# Critical current density of a short bonded copper stack

A copper stack of height $H$, formed by two bonded pads, carries a current between two barriers that no copper atom crosses. The electron wind pushes atoms towards one barrier and leaves tension at the other. Under the premises below, the tension stays below a strength $S$ at every time if

$$
j<j_c=\frac{2\,\Omega S}{|Z^*|\,e\,\rho\,H},
$$

and the midplane stays at zero stress throughout.

## Premises and signs

The coordinate $x$ runs along the stack from $x=0$ to $x=H$, in the direction in which the electrons move. The cathode end, where the electrons enter, is $x=0$. The bond lies at $x=H/2$.

- **Current.** The magnitude $j>0$ of the current density is constant in space and time. The conventional current and the electric field point towards $-x$, and the field has magnitude $\rho j$, with $\rho$ the resistivity.
- **Wind force.** The effective charge of a copper atom is $Z^*e$, with $Z^*<0$ and $e>0$ the elementary charge. The force on the atom is then $+|Z^*|e\rho j$ along $x$.
- **Stress.** $\sigma$ is the hydrostatic stress, positive in tension. The chemical potential of an atom is $\mu=\mu_0-\Omega\sigma$, with $\Omega$ the atomic volume.
- **Uniform stack.** $\Omega$, $Z^*$, $\rho$, the atomic diffusivity $D$, the temperature $T$ and the effective modulus $B$ are constants. The bond passes atoms and current like the rest of the copper.
- **Elastic confinement.** If the number of atoms per volume changes from $C_0$ to $C$, the stress is $\sigma=-B\,(C-C_0)/C_0$. Missing atoms thus produce tension.
- **Closed boundaries.** No atoms pass the barriers at $x=0$ and $x=H$ or the side walls. Transport is one-dimensional.
- **Start.** At the test temperature, before the current is switched on at $t=0$, $\sigma=0$ everywhere.
- **Strength.** $S>0$ is the hydrostatic tension at which the copper or its interface with a barrier gives way. Up to that point there is no plastic flow, void or extrusion.

## From atom flux to stress

The total driving force on an atom is $-\partial\mu/\partial x+|Z^*|e\rho j$. With the mobility $D/(k_BT)$ from the Einstein relation, and the density in the prefactor taken as $C_0$, the atom flux is

$$
J=\frac{C_0D}{k_BT}\left(\Omega\frac{\partial\sigma}{\partial x}+|Z^*|e\rho j\right)
=\frac{C_0D\Omega}{k_BT}\left(\frac{\partial\sigma}{\partial x}+G\right),
\qquad
G=\frac{|Z^*|e\rho j}{\Omega}.
$$

$G$ is a stress gradient, and it is positive. The first term in the bracket drives atoms towards higher tension, the second drives them along the electron flow.

Conservation of atoms reads $\partial C/\partial t=-\partial J/\partial x$. The confinement law gives $\partial\sigma/\partial t=-(B/C_0)\,\partial C/\partial t$. Together,

$$
\frac{\partial\sigma}{\partial t}=\frac{B}{C_0}\frac{\partial J}{\partial x}
=\kappa\,\frac{\partial}{\partial x}\left(\frac{\partial\sigma}{\partial x}+G\right),
\qquad
\kappa=\frac{DB\Omega}{k_BT}.
$$

The barriers require $J=0$ at both ends, so for $t>0$

$$
\frac{\partial\sigma}{\partial x}=-G\quad\text{at }x=0\text{ and }x=H.
$$

Integrating the stress equation over the stack gives

$$
\frac{d}{dt}\int_0^H\sigma\,dx=\kappa\left[\frac{\partial\sigma}{\partial x}+G\right]_0^H=0.
$$

The integral is zero at the start, so it remains zero. This is the conservation of atoms written in terms of stress: tension in one part of the stack is balanced by compression in another.

## Steady state

In a steady state $\partial J/\partial x=0$, so $J$ has one value along the whole stack. It vanishes at the barriers and therefore everywhere. Hence $d\sigma/dx=-G$, or $\sigma=c-Gx$ with a constant $c$. The zero integral fixes this constant:

$$
0=\int_0^H(c-Gx)\,dx=cH-\frac{GH^2}{2}
\quad\Rightarrow\quad c=\frac{GH}{2}.
$$

The steady profile is

$$
\sigma_\infty(x)=G\left(\frac H2-x\right).
$$

| Position | Steady stress |
|---|---|
| $x=0$, electrons enter | $+GH/2$ |
| $x=H/2$, bond | $0$ |
| $x=H$, electrons leave | $-GH/2$ |

The largest steady tension is $GH/2$. To show that the strength is never reached, the approach to this state must also be examined, since an overshoot at an earlier time would invalidate the criterion.

## The whole time course

Expand the stress in cosines on $0\le x\le H$, with coefficients

$$
a_n(t)=\frac2H\int_0^H\sigma(x,t)\cos\frac{n\pi x}{H}\,dx,\qquad n=1,2,3,\dots
$$

The constant term is absent because the integral of $\sigma$ is zero.

**Equation for each coefficient.** Differentiate $a_n$ in time, insert the stress equation and integrate by parts. The boundary term contains $\partial\sigma/\partial x+G$, which vanishes at both ends. What remains is

$$
\frac{da_n}{dt}=\frac{2\kappa}{H}\,\frac{n\pi}{H}\int_0^H\left(\frac{\partial\sigma}{\partial x}+G\right)\sin\frac{n\pi x}{H}\,dx .
$$

The two parts of this integral are

$$
\int_0^H\frac{\partial\sigma}{\partial x}\sin\frac{n\pi x}{H}\,dx
=-\frac{n\pi}{H}\int_0^H\sigma\cos\frac{n\pi x}{H}\,dx=-\frac{n\pi}{2}\,a_n,
$$

$$
\int_0^HG\sin\frac{n\pi x}{H}\,dx=\frac{GH}{n\pi}\left[1-(-1)^n\right].
$$

In the first, the boundary term vanishes because the sine is zero at both ends. Insertion gives

$$
\frac{da_n}{dt}=-\frac{n^2\pi^2\kappa}{H^2}\,a_n+\frac{2\kappa G}{H}\left[1-(-1)^n\right].
$$

**Solution.** The stress-free start means $a_n(0)=0$. For even $n$ the source is zero, so $a_n=0$ at all times. For odd $n$ the source is $4\kappa G/H$, and

$$
a_n(t)=\frac{4GH}{n^2\pi^2}\left(1-e^{-n^2\pi^2\kappa t/H^2}\right).
$$

The coefficients are bounded by a constant times $1/n^2$, so the cosine series converges absolutely and represents the continuous stress:

$$
\sigma(x,t)=\sum_{n\ \mathrm{odd}}\frac{4GH}{n^2\pi^2}\left(1-e^{-n^2\pi^2\kappa t/H^2}\right)\cos\frac{n\pi x}{H}.
$$

Three consequences follow from this sum.

1. **The tension is largest at the cathode end.** Every coefficient is non-negative and no cosine exceeds 1. At $x=0$ all cosines equal 1, so $\sigma(x,t)\le\sigma(0,t)$.
2. **There is no overshoot.** For $t>0$ each bracket lies between 0 and 1 and grows with time. With $\sum_{n\ \mathrm{odd}}1/n^2=\pi^2/8$,

$$
\sigma(0,t)<\frac{4GH}{\pi^2}\cdot\frac{\pi^2}{8}=\frac{GH}{2}
$$

   at every finite time. The end stress rises steadily and tends to $GH/2$ as $t\to\infty$.
3. **The bond is stress-free at every time.** For odd $n$, $\cos(n\pi/2)=0$, so $\sigma(H/2,t)=0$ during the transient as well as in the steady state.

The tension at the cathode end climbs towards $GH/2$ without overshoot, while the bond stays at zero and the other half of the stack goes into equal and opposite compression. The curves show the stress in units of $GH$ at five fixed positions against the scaled time $\kappa t/H^2$, for constant $G$ and a stress-free start.

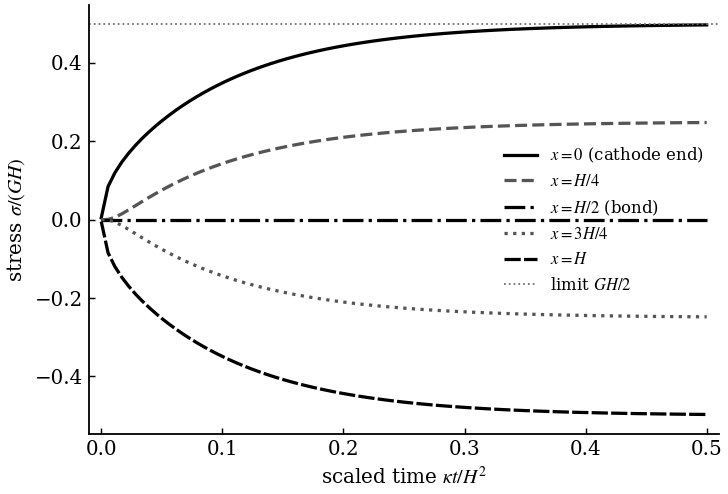

## The critical current density

The limiting tension stays below the strength if $GH/2<S$. Inserting $G$ gives

$$
\frac{|Z^*|e\rho jH}{2\Omega}<S
\quad\Longleftrightarrow\quad
j<\frac{2\Omega S}{|Z^*|e\rho H}=j_c .
$$

Since the tension at every place and time is below $GH/2$, this condition excludes failure during the transient too.

The bound is sharp:

- For $j<j_c$ a margin $S-GH/2>0$ remains, even in the steady state.
- For $j=j_c$ the end stress approaches $S$ but does not attain it at any finite time.
- For $j>j_c$ the end stress rises continuously from 0 towards a limit above $S$, so it reaches $S$ at a finite time.

The diffusivity and the modulus enter through $\kappa$. They set the pace of the stress build-up and cancel from $j_c$. The criterion can also be written as a limit on a product, $jH<2\Omega S/(|Z^*|e\rho)$: within the model, half the height permits twice the current density.

Reversing the current exchanges the two ends. The tension then appears at $x=H$, and $j_c$ is unchanged.

## Two changes of the premises

**Uniform initial stress.** Let the stack start at a uniform stress $\sigma_0<S$ instead of zero. The difference $\sigma-\sigma_0$ obeys the same equation, the same end conditions and a zero start. The solution is therefore the one above plus $\sigma_0$. The bond stays at $\sigma_0$, the largest tension tends to $\sigma_0+GH/2$, and the condition becomes

$$
j<\frac{2\Omega\,(S-\sigma_0)}{|Z^*|e\rho H}.
$$

Initial tension lowers the permitted current density, and initial compression raises it.

**A barrier in the bond.** Let the bond conduct current but block atoms. Each half is then a closed stack of height $H/2$, to which the derivation applies separately. The largest tension tends to $GH/4$, and the critical density is $2j_c$. The bond is no longer stress-free: in the steady state the copper just before it, on the side of smaller $x$, is at $-GH/4$, and the copper just after it is at $+GH/4$. The zero at the midplane thus depends on the bond letting atoms through.

## Numerical illustration

Take a model copper stack of height $H=$ 10 µm at a test temperature of 250 °C. The following parameters are assumed for that temperature:

| Quantity | Assumed value |
|---|---|
| Atomic volume $\Omega$ | 0.012 nm³ |
| Effective charge number $\lvert Z^*\rvert$ | 2 |
| Resistivity $\rho$ | 3 × 10⁻⁸ V m/A |
| Tensile strength $S$ | 100 MPa |

The critical current density of the model is

$$
j_c=\frac{2\Omega S}{|Z^*|e\rho H},
$$

which evaluates to **2.50 × 10⁶ A/cm²**. The corresponding product $j_cH$ is 2500 A/cm.

For a test at $j=$ 10⁶ A/cm², the steady stress gradient has magnitude $G=$ 8.01 MPa/µm. The stress tends to +40.1 MPa at the cathode end and to −40.1 MPa at the opposite end, while the bond stays at zero. The tension remains below the assumed strength, so this model stack does not fail by electromigration-induced tension at the chosen current density.